# Core projection in model potentials: limits and scaling

## 1. Premises and conventions

- $F$: fixed Hermitian one-electron operator. The eigenvalue problem is linear; no feedback of the valence orbital on $F$.
- Core orbitals $|c\rangle$: orthonormal, chosen so that $F$ is diagonal among them, $\langle c|F|c'\rangle=e_c\delta_{cc'}$.
- Projectors: $\rho=\sum_c|c\rangle\langle c|$ and $P=1-\rho$.
- Valence orbital $|v\rangle$: normalised eigenfunction of $PFP$ in the core-orthogonal space, eigenvalue $e_v$.
- Residual coupling: $f_c=\langle c|F|v\rangle$, made real and non-negative by the phase of $|c\rangle$.
- Drop $\delta$: distance by which the valence level lies below $e_v$. A rise is stated as such.

Setting: silicon 3s over a frozen 1s2s2p core. The levels are assumed parameters of a silicon-like model:

| orbital | assumed level (eV) |
|---|---|
| 1s | −1800 |
| 2s | −160 |
| 2p | −110 |
| 3s | −15 |

Assumed couplings to 3s: 2 eV for 1s and 1.5 eV for 2s. All energies below are the model's. If $F$ is spherically symmetric, it conserves angular momentum, so 3s couples to 1s and 2s but not to 2p.

## 2. Two operators, one difference

**Huzinaga–Cantu operator.**
$$H_{\rm HC}=F-\rho F-F\rho .$$
Insert $1=\rho+P$ on both sides of each $F$:
$$\rho F=\rho F\rho+\rho FP,\qquad F\rho=\rho F\rho+PF\rho .$$
Subtraction from $F=\rho F\rho+\rho FP+PF\rho+PFP$ leaves
$$H_{\rm HC}=PFP-\rho F\rho .$$

- The core–valence block is gone, whatever the size of $f_c$.
- $|v\rangle$ is an eigenfunction with eigenvalue $e_v$.
- Each $|c\rangle$ is an eigenfunction with eigenvalue $-e_c$.
- Since $F|v\rangle=e_v|v\rangle+\sum_cf_c|c\rangle$, $|v\rangle$ is also an eigenfunction of $F$ if and only if every $f_c=0$.

**Level-shift operator** of the ab initio model potential (AIMP) type.
$$H_B=F+\sum_cB_c|c\rangle\langle c| .$$
It moves the core diagonal to $e_c+B_c$ and leaves $f_c$ in place. Choosing $B_c=-2e_c$ gives the core image $-e_c$, as in $H_{\rm HC}$. Then
$$H_B-H_{\rm HC}=\rho FP+PF\rho .$$
The two operators coincide when the core orbitals span an invariant space of $F$. Otherwise the difference is the residual coupling, and its effect depends on the shift.

## 3. Dimensional analysis

One core orbital, one valence orbital. Inputs: $e_c,e_v,B,f$, all energies.

- A common change of $e_c$ and $e_v$ at fixed $B$ moves both levels together. So $\delta$ depends on $\Delta=e_v-e_c$, $B$ and $f$.
- $\Delta$ and $B$ enter the matrix through the gap alone:
$$D=e_c+B-e_v=B-\Delta .$$
- Two energies remain, so for $D>0$: $\delta/D=g(f^2/D^2)$.

To find $g$, measure energy from $e_v$. The matrix is $\begin{pmatrix}D&f\\f&0\end{pmatrix}$ and the lower eigenvalue is $-\delta$:
$$\delta(D+\delta)=f^2,\qquad \delta=\tfrac12\left(\sqrt{D^2+4f^2}-D\right),\qquad g(t)=\tfrac12\left(\sqrt{1+4t}-1\right).$$

Core weight $w$ of this state: the second row gives the amplitude ratio core/valence $=-\delta/f$. With $f^2=\delta(D+\delta)$,
$$w=\frac{\delta^2}{\delta^2+f^2}=\frac{\delta}{D+2\delta},\qquad \frac{\partial\delta}{\partial B}=-w .$$
For $f>0$ the drop falls monotonically as the shift grows.

## 4. Regimes of the coupling ($D>0$)

**Weak, $f\ll D$.** Expand the root:
$$\delta=\frac{f^2}{D}-\frac{f^4}{D^3}+\dots,\qquad w=\frac{f^2}{D^2}+\dots$$
The leading term is
$$\boxed{\;\delta\simeq\frac{f^2}{e_c+B-e_v}\;}$$
The energy error scales as $D^{-1}$, the core weight as $D^{-2}$.

**Strong, $f\gg D$.**
$$\delta=f-\frac D2+\frac{D^2}{8f}+\dots$$
The drop is linear in the coupling, and $w\to1/2$.

**Crossover.** The leading terms $f^2/D$ and $f$ are equal at $f=D$. There $\delta=(\sqrt5-1)D/2$ and $w=$ 0.276.

The full drop is compared with its weak and strong limits, $f^2/D$ and $f$, as a function of $f/D$, with all energies in units of the gap $D>0$. Both limits lie above the full curve, which follows $f^2/D$ at small coupling and approaches $f$ at large coupling. Where they cross, at $f=D$, each overestimates the drop by a factor of 1.62.

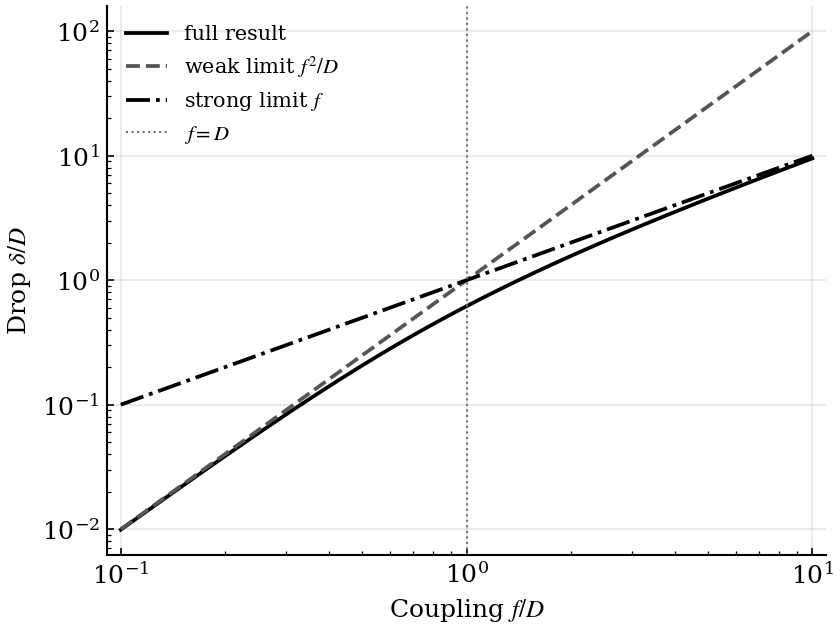

**Model, 2s alone, $B=-2e_{2s}$.**

- $D=-(e_{2s}+e_{3s})=$ 175 eV.
- $f/D=$ 0.00857: weak regime.
- Drop: 12.9 meV. Core weight: 7.35 × 10⁻⁵.

## 5. Regimes of the shift

Fix $f$ and $\Delta>0$; vary $B$.

**Large $B$.** Put $D=B-\Delta$ into the weak expansion and order by $1/B$:
$$\delta=\frac{f^2}{B}\left[1+\frac{\Delta}{B}+\frac{\Delta^2-f^2}{B^2}+\dots\right].$$
The limit $B\to\infty$ returns the Huzinaga–Cantu level $e_v$. The approach is as slow as $1/B$, and for $f\ll\Delta$ the correction factor leaves 1 at $B\sim\Delta$.

**Small $B$, $B<\Delta$.** The core image lies below the valence level, so the valence-like state is the upper root. It *rises* by
$$\tfrac12\left(\sqrt{D^2+4f^2}-|D|\right)\simeq\frac{f^2}{\Delta-B}=\frac{f^2}{\Delta}\left(1+\frac B\Delta+\dots\right).$$

**Resonance, $B=\Delta$.** The levels stand at $e_v\pm f$, each half core. By the criterion $f=|D|$ the crossover window is $|B-\Delta|<f$.

Model, 2s alone:

| $B$ (eV) | regime | displacement of the 3s-like level (meV) |
|---|---|---|
| 0 | no shift | rise 15.5 |
| 145 | resonance | split by ± 1500 |
| 320 | $-2e_{2s}$ | drop 12.9 |
| 3200 | $-20e_{2s}$ | drop 0.736 |

**Shift for a set tolerance.** Solve $\delta(D+\delta)=f^2$ for $D$ at $\delta=\eta$:
$$B_\eta=\Delta+\frac{f^2}{\eta}-\eta .$$
Because $\delta$ falls monotonically, every $B\ge B_\eta$ meets the tolerance.

- Limit $\eta\ll f^2/\Delta$: $B_\eta\simeq f^2/\eta$, so halving the error doubles the shift.
- Model, 2s, $\eta=$ 1 meV: $B_\eta=$ 2390 eV, above the value $-2e_{2s}$.

## 6. Several orbitals

**Two or more core orbitals.** Let $D_c=e_c+B_c-e_v$. Eliminating the core amplitudes gives
$$\delta=\sum_c\frac{f_c^2}{D_c+\delta}.$$
If all $D_c>0$ and some $f_c\neq0$, the left side rises from zero and the right side falls from a positive value: one positive root. Weak coupling:
$$\delta=S_1-S_1S_2+\dots,\qquad S_n=\sum_c\frac{f_c^2}{D_c^{\,n}} .$$
Contributions add in leading order. The first cross term appears in fourth order.

Model with $B_c=-2e_c$ for each orbital:

- 1s term: 2.20 meV.
- 2s term: 12.9 meV.
- Root of the full equation: 15.1 meV.

**One common shift.** Let $B=-2e_{2s}$ act on both orbitals. The 1s image stands at −1480 eV, still below 3s. Its term changes sign, and the net drop is 10.1 meV. Part of the 2s error is cancelled, but the lowest eigenfunction is a core state. To lift every core image above the valence level, a common shift must exceed $e_v-e_c$ of the deepest orbital, here 1780 eV.

**A second valence level.** Let $|v'\rangle$ be another eigenfunction of $PFP$, at $e_v+\gamma$ with $\gamma>0$, coupled to one core orbital by $f'$. Eliminating the core orbital produces an indirect coupling $-ff'/D$ between $v$ and $v'$. It adds
$$\delta'=\frac{1}{\gamma}\left(\frac{ff'}{D}\right)^2$$
in fourth order. Two crossovers follow:

- $\delta'$ equals the two-level correction $f^4/D^3$ at $\gamma=Df'^2/f^2$.
- Second-order theory for $v$ and $v'$ needs $|ff'|/D\ll\gamma$. Closer levels require diagonalisation of the valence block.

Model with assumed $\gamma=$ 10 eV and $f'=$ 1.5 eV, 2s core: $\delta'=$ 0.0165 meV.

## 7. Zero of energy

Add a uniform potential energy $s$ to $F$, so that $e_c\to e_c+s$ and $e_v\to e_v+s$.

- **Fixed number $B_c$:** $D$ is unchanged, and so is $\delta$.
- **Recomputed $B_c=-2(e_c+s)$:** with $D_0=-(e_c+e_v)$,
$$D=D_0-2s .$$

In the second case, weak coupling gives
$$\delta\simeq\frac{f^2}{D_0-2s}=\frac{f^2}{D_0}\left(1+\frac{2s}{D_0}+\dots\right).$$
The gap closes at $s^*=D_0/2$. The operator $H_{\rm HC}$ has the same diagonal gap, since its core image is $-e_c-s$. Its valence solution survives at every $s$ because no coupling remains, but beyond $s^*$ the core image lies below it.

Model, 2s:

- $s^*=$ 87.5 eV.
- Assumed $s=$ 10 eV, recomputed shift: the drop grows from 12.9 to 14.5 meV.

## 8. Where the coupling comes from: a misfit core

Let $F$ have eigenfunctions $|C\rangle,|V\rangle$ with eigenvalues $\varepsilon_C<\varepsilon_V<0$ and spacing $G=\varepsilon_V-\varepsilon_C$. The frozen orbital is tilted by an angle $\theta$:
$$|c\rangle=\cos\theta\,|C\rangle+\sin\theta\,|V\rangle,\qquad |v\rangle=\cos\theta\,|V\rangle-\sin\theta\,|C\rangle .$$
Matrix elements:
$$f=G\sin\theta\cos\theta,\qquad e_v=\varepsilon_V-G\sin^2\theta .$$
So $H_{\rm HC}$ gives a level too low by $G\sin^2\theta$. This is the cost of projecting with a misfit core. A finite shift adds $\delta$.

**Total drop $\tau$ below $\varepsilon_V$.** In the basis $C,V$, with energy measured from $\varepsilon_V$,
$$H_B=\begin{pmatrix}-G+B\cos^2\theta&B\sin\theta\cos\theta\\B\sin\theta\cos\theta&B\sin^2\theta\end{pmatrix}.$$
The condition $\det(H_B+\tau)=0$ reduces to
$$\tau(B-G+\tau)=GB\sin^2\theta .$$
For $B>G$ and small angle,
$$\tau\simeq\frac{GB}{B-G}\,\theta^2 .$$

Limits in $B$:

- $B\to\infty$: $\tau\to G\sin^2\theta$, the projection cost alone.
- $B\to0$: $\tau\simeq-B\theta^2$, a rise that vanishes with the shift, since $F$ itself is then solved.
- $B=G$: $\tau=\pm G\sin\theta$, linear in the angle.

**Choice $B=-2\varepsilon_C$.** Put $r=\varepsilon_V/\varepsilon_C$, so $0<r<1$:
$$\tau\simeq2|\varepsilon_C|\,\theta^2\,\frac{1-r}{1+r}.$$

- Deep core, $r\to0$: $\tau\simeq2|\varepsilon_C|\theta^2(1-2r)$. Half is projection cost, half is finite shift.
- Shallow core, $r\to1$: $\tau\simeq G\theta^2$. The finite-shift part is smaller by the factor $G/(B-G)=(1-r)/(1+r)$.

Two scalings with core depth now stand side by side. At fixed coupling the finite-shift error falls as $f^2/|\varepsilon_C|$. At fixed angle the total error grows as $|\varepsilon_C|\theta^2$, because $f$ itself grows with $G$.

**Model.** Read the levels of Section 1 as $\varepsilon_C,\varepsilon_V$ and treat one core orbital at a time, with an assumed angle $\theta=$ 0.01:

| core orbital | $G\sin^2\theta$ (meV) | $\tau$ (meV) |
|---|---|---|
| 2s | 14.5 | 26.5 |
| 1s | 178 | 354 |

At equal angle the 1s error is more than ten times the 2s error.

**Allowed angle.** For $\tau=\eta$,
$$\sin^2\theta_\eta=\frac{\eta(B-G+\eta)}{GB}\;\longrightarrow\;\frac{\eta}{B}\quad(r\to0,\ \eta\ll B).$$
For $\eta=$ 1 meV: $\theta_\eta=$ 0.00194 for 2s and 5.31 × 10⁻⁴ for 1s.

## 9. The 2p orbital in an electric field

A uniform field $\mathcal E$ along $z$ adds the electron energy $q\mathcal Ez$, with $q>0$ the elementary charge. Keep 3s and the $2p_z$ orbital. Parity forbids a first-order change of either diagonal element; the coupling is
$$f=q\mathcal E\,|\langle2p_z|z|3s\rangle| .$$
With $B=-2e_{2p}$ and $D=-(e_{2p}+e_{3s})$:

- Weak field: $\delta\simeq f^2/D\propto\mathcal E^2$.
- Strong field: $\delta\simeq f\propto\mathcal E$.
- Crossover: $\mathcal E^*=D/(q|\langle2p_z|z|3s\rangle|)$.

Model with an assumed matrix element of 0.02 nm, at 1 V/nm: $f=$ 20.0 meV, $\delta=$ 0.00320 meV, $\mathcal E^*=$ 6250 V/nm. This two-level crossover is far above the chosen field.

## 10. Nuclear charge and relativity

Take the deepest core level from a one-electron ion with a point nucleus of infinite mass. This model has no screening and is separate from the levels of Section 1. The Dirac 1s energy, rest energy removed, gives with $x=\alpha Z<1$
$$B=-2\varepsilon_{1s}=2m_ec^2\left(1-\sqrt{1-x^2}\right)=Z^2E_h\,\frac{2}{1+\sqrt{1-x^2}} .$$

- $x\to0$: $B=Z^2E_h\left(1+x^2/4+\dots\right)$.
- $x\to1$: $B\to2Z^2E_h$, twice the non-relativistic form.
- The term $x^2/4$ reaches one twentieth at $Z=1/(\sqrt5\,\alpha)=$ 61.3.

| ion charge $Z$ | $B$ (keV) | relativistic factor |
|---|---|---|
| 14 (Si) | 5.35 | 1.003 |
| 72 (Hf) | 152 | 1.081 |

For a fixed valence level and $r\to0$, the allowed angle is $\theta_\eta\simeq\sqrt{\eta/B}$. It shrinks as $1/Z$, and relativity multiplies it by a further $\sqrt{(1+\sqrt{1-x^2})/2}$.

## 11. Scaling summary

| quantity | small parameter | leading law |
|---|---|---|
| drop, fixed coupling | $f/D$ | $f^2/D$ |
| core weight | $f/D$ | $f^2/D^2$ |
| drop, large shift | $\Delta/B,\ f/B$ | $f^2/B$ |
| shift for tolerance $\eta$ | $\eta\Delta/f^2,\ \eta/f$ | $f^2/\eta$ |
| total error, misfit core, $B=-2\varepsilon_C$ | $\theta,\ r$ | $2\lvert\varepsilon_C\rvert\theta^2$ |
| allowed angle, unscreened 1s | $\eta/B,\ r,\ \alpha Z$ | $\sqrt{\eta/E_h}\,/Z$ |